A single level at energy $\varepsilon$ above the chemical potential can hold two electrons of opposite spin, which repel with energy $U$. When its self-energy is expanded in $U$, two new kinds of diagram appear at third order: in one, two opposite-spin lines run the same way through time (particle-particle); in the other, they run oppositely (particle-hole). Both are evaluated here with non-interacting lines and divided by the size of the second-order skeleton, the basic diagram one order lower, at the same imaginary time $u$. Here $\beta=1/k_BT$.

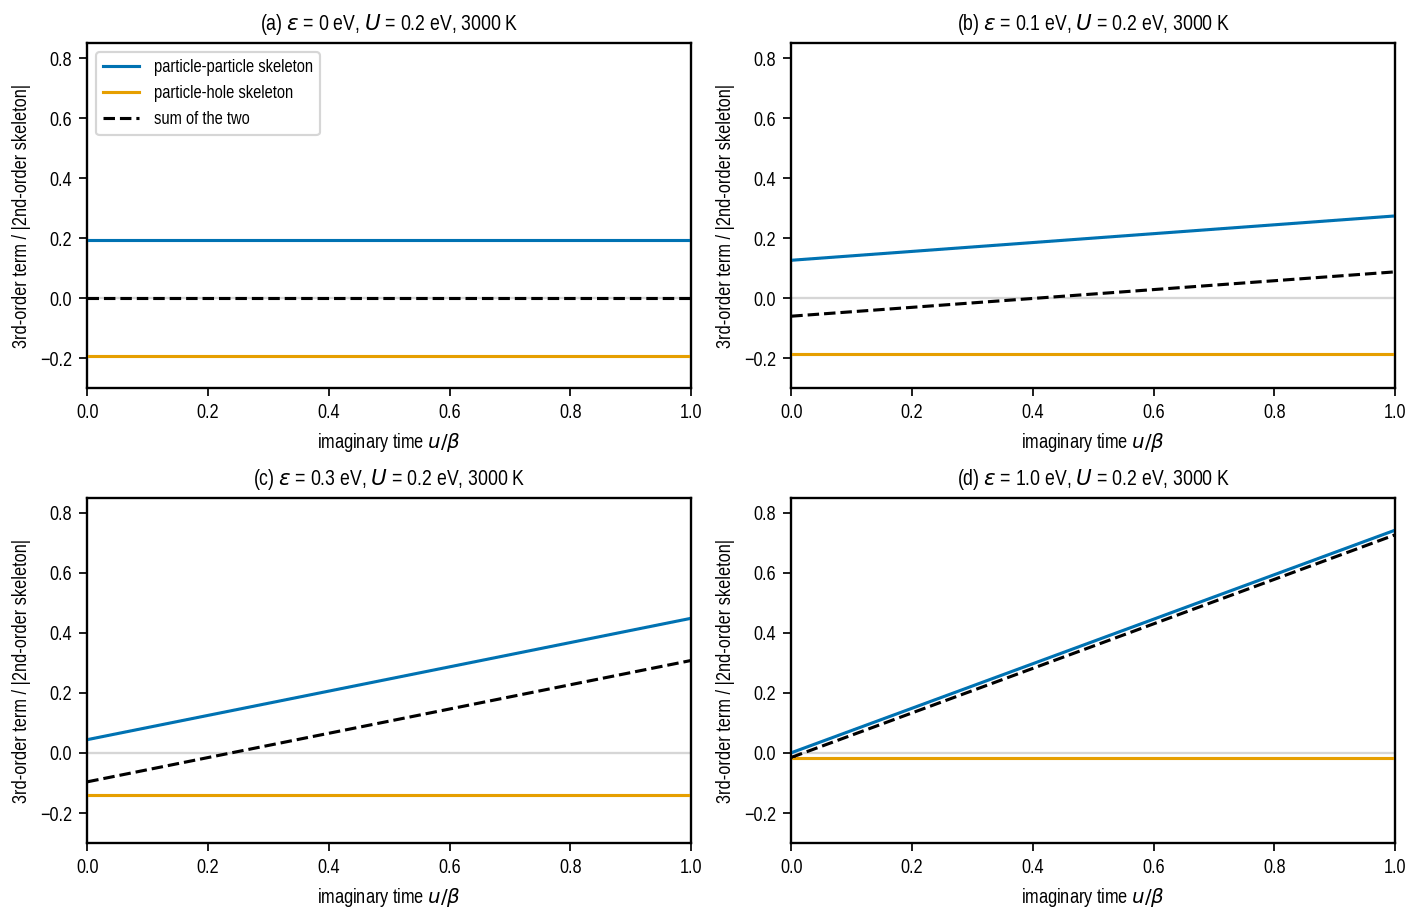

**Problem.** Where can the particle-hole term be dropped, if the error may be at most 10% of the particle-particle term? Is the term that remains small?

**Solution.** The blue line must lie at least ten times as far from zero as the orange one. Orange is flat, so the right edge, where blue is highest, gives each tilted panel its best chance.

*Panels (a) to (c).* In (c), orange lies at about $-0.14$, so blue would have to reach 1.4. Its right-hand end settles the matter. Panels (a) and (b) fail by more: keep both terms.

*Panel (d).* Orange is too close to zero to read well, so calculate its depth. With $k_BT=0.2585$ eV, the non-interacting occupation per spin is $f=1/(e^{\varepsilon/k_BT}+1)=0.0205$, and

$$\frac{U}{k_BT}\,f(1-f)=0.774\times0.0205\times0.9795\approx0.016 .$$

Blue must therefore exceed 0.16. Follow it up to that height: the particle-hole term can be dropped for $u/\beta$ above about 0.2. At the far left it is the larger of the two, but both are below 2% of the second-order skeleton.

*The remaining term.* Compare blue's right-hand end in (d) with $U/k_BT=0.77$. They differ by only about 4%, so temperature sets this scale, even though $U/\varepsilon$ is only 0.2. The correction is large in proportion, but the second-order skeleton has itself decayed by then, to $e^{-\varepsilon/k_BT}\approx0.02$ of its value at $u=0$.